The best zero-crossing temperature of a heated mirror when the expansion coefficient is curved

Consider an unevenly heated mirror in an EUV projection system. The thermal expansion coefficient α(T) of its substrate passes through zero at a temperature Tz, which the designer is free to choose. We first find the best Tz on the assumption that α is a straight line in T. We then drop that assumption, derive the first correction, and evaluate it for a model mirror whose preheaters make the temperature distribution nearly symmetric. At each line marked "Predict", work out an answer before reading on.

1. Premises

The substrate is a bundle of free columns of equal length L standing on a fixed plane. Each column has a single temperature T along its length and expands without any force from its neighbours. All columns share the same function α(T), and the surface has its intended shape at a uniform temperature T₀. Strains are small, so a column grows by

h = L ∫ α(θ) dθ, with θ running from T₀ to T.   (1)

The temperature pattern is given and does not depend on Tz. Angle brackets denote an average over the surface area, with Cov(f, g) = ⟨fg⟩ − ⟨f⟩⟨g⟩ and Var(f) = Cov(f, f). The deformation is measured by the rms height σ = √Var(h). This removes the mean height, while tilt and change of focus count as deformation.

Write Tm = ⟨T⟩ for the mean temperature and define

t = T − Tm,   d = Tz − Tm,   u = T − Tz = t − d.

The offset d is the quantity to be optimised. The central moments of the temperature are μₙ = ⟨tⁿ⟩, with μ₁ = 0, and we require μ₂ > 0. The covariances needed below are

Cov(t, t) = μ₂,   Cov(t, t²) = μ₃,   Cov(t, t³) = μ₄,
Cov(t², t²) = μ₄ − μ₂² ≡ A,
Cov(t², t³) = μ₅ − μ₂μ₃ ≡ B.

The assumption under examination is

α = s(T − Tz), with a constant slope s > 0.   (2)

2. Where the straight line enters

Predict: when (2) is put into (1), which powers of t appear in the height, and which of them can be changed by choosing d?

The integral is h = (sL/2)[u² − (T₀ − Tz)²]. The second term is the same for every column and drops out of the variance, so T₀ has no effect on σ. Apart from a constant, u² is t² − 2dt. The height thus has a quadratic part that is fixed and a linear part that d controls. Then σ = (sL/2)√U, where

U(d) = Var(t² − 2dt) = A − 4μ₃d + 4μ₂d².

Completing the square gives U = U₀ + 4μ₂(d − d₀)², with

d₀ = μ₃/(2μ₂),   U₀ = μ₄ − μ₂² − μ₃²/μ₂.   (3)

The best zero crossing and the rms height that remains are therefore

Tz = Tm + μ₃/(2μ₂),   σ₀ = (sL/2)√(μ₄ − μ₂² − μ₃²/μ₂).   (4)

Assumption (2) entered at one step, the integration, and it did two things there. It kept t³ out of the height, and it made the coefficient of t² independent of d.

Predict: what does (4) give for a temperature distribution that is symmetric about its mean?

The odd moments vanish, so d₀ = 0 and Tz = Tm. As the distribution approaches symmetry, the offset in (4) tends to zero. Any correction that stays finite in this limit will eventually exceed it.

3. Letting the coefficient curve

Replace (2) by

α = s(T − Tz) + q(T − Tz)².   (5)

We take s and q to stay fixed when Tz is changed, so that the whole curve slides along the temperature axis. With ε = (2/3)q/s, an inverse temperature, equation (1) gives

h = (sL/2)(u² + εu³) + constant.

Predict: does the new term spoil one of the two properties just noted, or both?

Substitute u = t − d and collect powers of t:

u² + εu³ = εt³ + (1 − 3εd)t² + pt + constant,
p = −2d + 3εd².   (6)

It spoils both. There is now a cubic part, and the quadratic part depends on d. The second change arises because the slope of α at the mean temperature is s − 2qd = s(1 − 3εd).

The rms height becomes σ = (sL/2)√V, with

V(d) = U(d) + 2εC(d) + ε²W(d),   (7)

where C = Cov(u², u³) and W = Var(u³). To find C, pair t² − 2dt with t³ − 3dt² + 3d²t. The t² of the first expression contributes B − 3Ad + 3μ₃d². Its −2dt contributes −2μ₄d + 6μ₃d² − 6μ₂d³. The sum is

C(d) = B − Gd + 9μ₃d² − 6μ₂d³,
G = 2μ₄ + 3(μ₄ − μ₂²) = 5μ₄ − 3μ₂².   (8)

4. The first correction to Tz

We follow the minimum of V that goes over into d₀ as q tends to zero, and expand in ε at a fixed temperature pattern.

Predict: is the shift of this minimum set by the value of C at d₀ or by its slope? Does it survive when μ₃ = 0?

A constant added to V moves no minimum, so the slope decides. Put d = d₀ + d₁ and let a prime denote the derivative with respect to d. To first order in ε, the condition V′ = 0 reads

8μ₂d₁ + 2εC′(d₀) = 0.

From (8), C′ = −G + 18μ₃d − 18μ₂d², which at d₀ equals −G + 9μ₃²/(2μ₂). Hence

d₁ = [q/(6sμ₂)] [5μ₄ − 3μ₂² − 9μ₃²/(2μ₂)],   (9)

and the corrected optimum is Tz = Tm + d₀ + d₁, up to terms of order ε². The shift survives when μ₃ = 0, because it contains even moments.

Predict: can the shape of the temperature distribution reverse the sign of d₁?

Use (3) to rewrite the second bracket of (9) as

5U₀ + 2μ₂² + μ₃²/(2μ₂).

U₀ is a variance and cannot be negative, and μ₂ is positive. The bracket is therefore positive, and d₁ has the sign of q for every distribution with μ₂ > 0.

5. The correction to the rms height

Predict: the optimum moves at first order in ε. Does the least rms height also change at first order?

Insert d₀ + d₁ in (7) and keep terms through ε². The terms containing d₁ are 4μ₂d₁² + 2εC′(d₀)d₁, and by the condition of section 4 they add up to −4μ₂d₁². The least variance is thus

Vmin = U₀ + 2εC(d₀) + ε²[W(d₀) − C′(d₀)²/(4μ₂)],   (10)

where (3) and (8) give

C(d₀) = μ₅ + μ₂μ₃/2 − 5μ₃μ₄/(2μ₂) + 3μ₃³/(2μ₂²).   (11)

Every term of (11) contains an odd moment. For a symmetric distribution the first-order change of the height vanishes, although the first-order change of Tz does not.

The same step gives the cost of ignoring the correction. If the material obeys (5) but Tz is chosen from (4), the variance exceeds its minimum by

V(d₀) − Vmin = 4μ₂d₁²   (12)

to second order in ε.

6. A check without expansion

For a symmetric distribution, t² is uncorrelated with both t and t³. The variance of (6) is then

V = (1 − 3εd)²A + μ₂p² + 2εμ₄p + ε²μ₆.

Predict: this is a quartic in d. Which change of variable makes it a quadratic?

Since (1 − 3εd)² = 1 + 3εp, the variable to use is p:

V = A + εGp + μ₂p² + ε²μ₆.

The minimum lies at p = −εG/(2μ₂), where

Vmin = A + ε²[μ₆ − G²/(4μ₂)].   (13)

This is (10) for a symmetric distribution, now obtained with no term dropped. To recover d, solve the second line of (6) and take the root that vanishes with ε. With z = 3ε²G/(2μ₂), and provided z < 1,

d = [1 − √(1 − z)]/(3ε) = [εG/(4μ₂)](1 + z/4 + …).   (14)

The leading term is (9) with μ₃ = 0. The next term is smaller by the factor z/4, so in the symmetric case z ≪ 1 is the condition for using the first correction alone.

The two parts of G = 2μ₄ + 3(μ₄ − μ₂²) match the two changes found in (6). The cubic εt³ has a component εμ₄t/μ₂ along t, and cancelling it with −2dt takes an offset εμ₄/(2μ₂). The remaining offset, 3εA/(4μ₂), places the mean temperature on a flatter part of the curve α(T) and so reduces the quadratic part of the height.

7. A mirror with preheaters

Take a circular mirror of radius R, and let x = 1 − 2r²/R² at distance r from the centre. Equal areas correspond to equal intervals of x, so surface averages are uniform averages over −1 ≤ x ≤ 1. As a model, assume that the exposure light and the preheaters together produce the profile

t = a[x + η(3x² − 1)/2].   (15)

For η = 0 the temperature is spread evenly between Tm − a and Tm + a. The small number η measures the asymmetry that the preheaters leave. Averaging powers of (15) gives, to first order in η,

μ₂ = a²/3,   μ₃ = 2ηa³/5,   μ₄ = a⁴/5,   μ₅ = 4ηa⁵/7,   μ₆ = a⁶/7.

To the same order U₀ = 4a⁴/45 and G = 2a⁴/3. Define k = qa/s, the ratio of the second term of (5) to the first at T − Tz = a.

Predict: how do d₀ and d₁ scale with a, and how small must η be for the correction to be the larger of the two?

Equations (3) and (9) give, to leading order,

d₀ = 3ηa/5,   d₁ = ka/3 = (q/s)a²/3.   (16)

At fixed η the offset from asymmetry grows as a, and the offset from curvature grows as a². Curvature dominates when |η| is below

η* = 5|k|/9.   (17)

For the height, (11) gives C(d₀) = 4ηa⁵/105, and the square bracket of (13) is −4a⁶/21. Use εa = 2k/3, and recall that a small relative change of σ is half that of V. Through second order in η and k, equations (10) and (12) become

σmin/σ₀ − 1 = 2kη/7 − 10k²/21,   (18)

σ(d₀)/σmin − 1 = 5k²/6.   (19)

Here σmin is the least rms height with the curved law (5), and σ(d₀) is the rms height with the same law when Tz is taken from (4).

8. The size of the correction

All parameters here are assumed values of the model, and the results belong to the model. Take s = 1.5 × 10⁻⁹ K⁻², q = -1 × 10⁻¹¹ K⁻³, L = 20 mm, a = 6 K and η = 0.01. Then k = −0.0400 and η* = 0.0222.

Predict: does the best zero crossing lie above or below the mean temperature?

The straight-line result (4) puts it above, at d₀ = 0.0360 K. But η is less than η* and q is negative, so the correction d₁ = -0.0800 K outweighs it, by a factor of 2.22 in magnitude. The best zero crossing lies below the mean temperature.

The table adds the symmetric case and two further assumed values of η. It uses (3) and (9) with the full moments of (15). The last column comes from minimising (7) numerically, with no expansion. All offsets are in kelvin.

η | d₀ | d₁ | d₀ + d₁ | direct minimum
0 | 0 | -0.0800 | -0.0800 | -0.0800
0.01 | 0.0360 | -0.0800 | -0.0440 | -0.0440
0.03 | 0.1080 | -0.0800 | 0.0279 | 0.0279
0.1 | 0.3584 | -0.0802 | 0.2781 | 0.2781

In each row, d₀ + d₁ differs from the direct minimum by less than a hundredth of |d₁|. In the symmetric row the relative size of the next term is z/4 = k²/3 = 5.3 × 10⁻⁴. Across the table d₁ changes by less than one percent, so making the distribution more symmetric removes d₀ and leaves the correction in place.

How much asymmetry does it take to bring the best zero crossing back above the mean temperature? The plot shows the offset against η at a = 6 K and k = −0.0400: the straight-line result d₀ rises from zero, while d₀ + d₁, which cannot be told apart from the direct minimum on this scale, runs about 0.080 K below it. The corrected offset changes sign near η* = 0.0222, so for smaller positive η the straight-line result puts Tz on the wrong side of Tm.

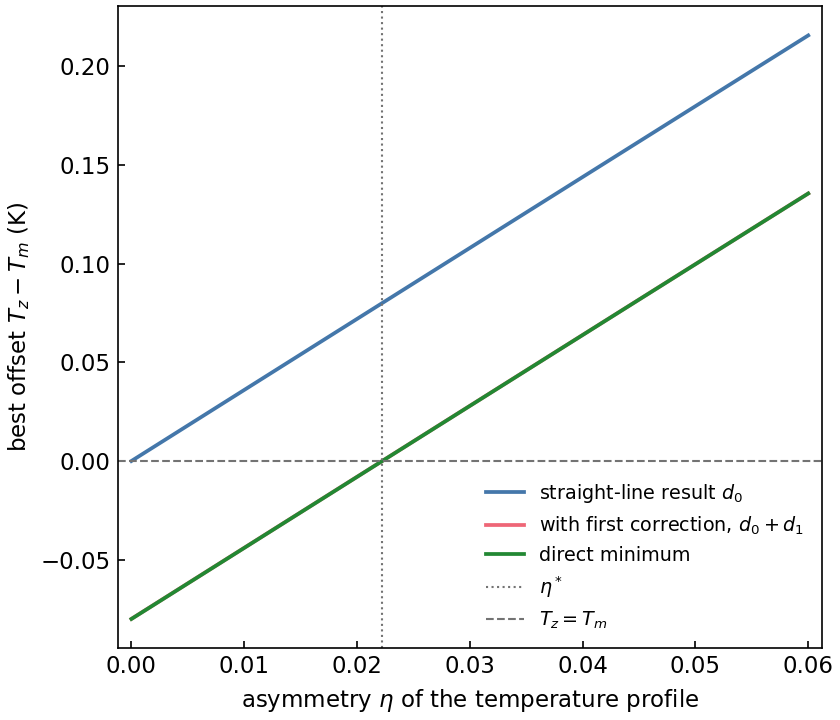

Predict: the correction has reversed the sign of the offset. Does it change the rms height by a comparable fraction?

By (18) and (19) the changes of height are of second order in the small numbers η and k. For η = 0.01, equation (4) gives σ₀ = 161.00 pm. The direct minimum of (7) gives σmin = 160.86 pm, a change of −0.088 %; the estimate (18) is −0.088 %.

Keeping the uncorrected Tz in the curved material gives σ(d₀) = 161.07 pm. This exceeds the minimum by 0.21 pm, or 0.13 %; the estimate (19) is 0.13 %.

For this nearly symmetric model mirror, the curvature of α decides on which side of the mean temperature the best zero crossing lies, while the rms height given by (4) stays within one part in a thousand of the corrected minimum.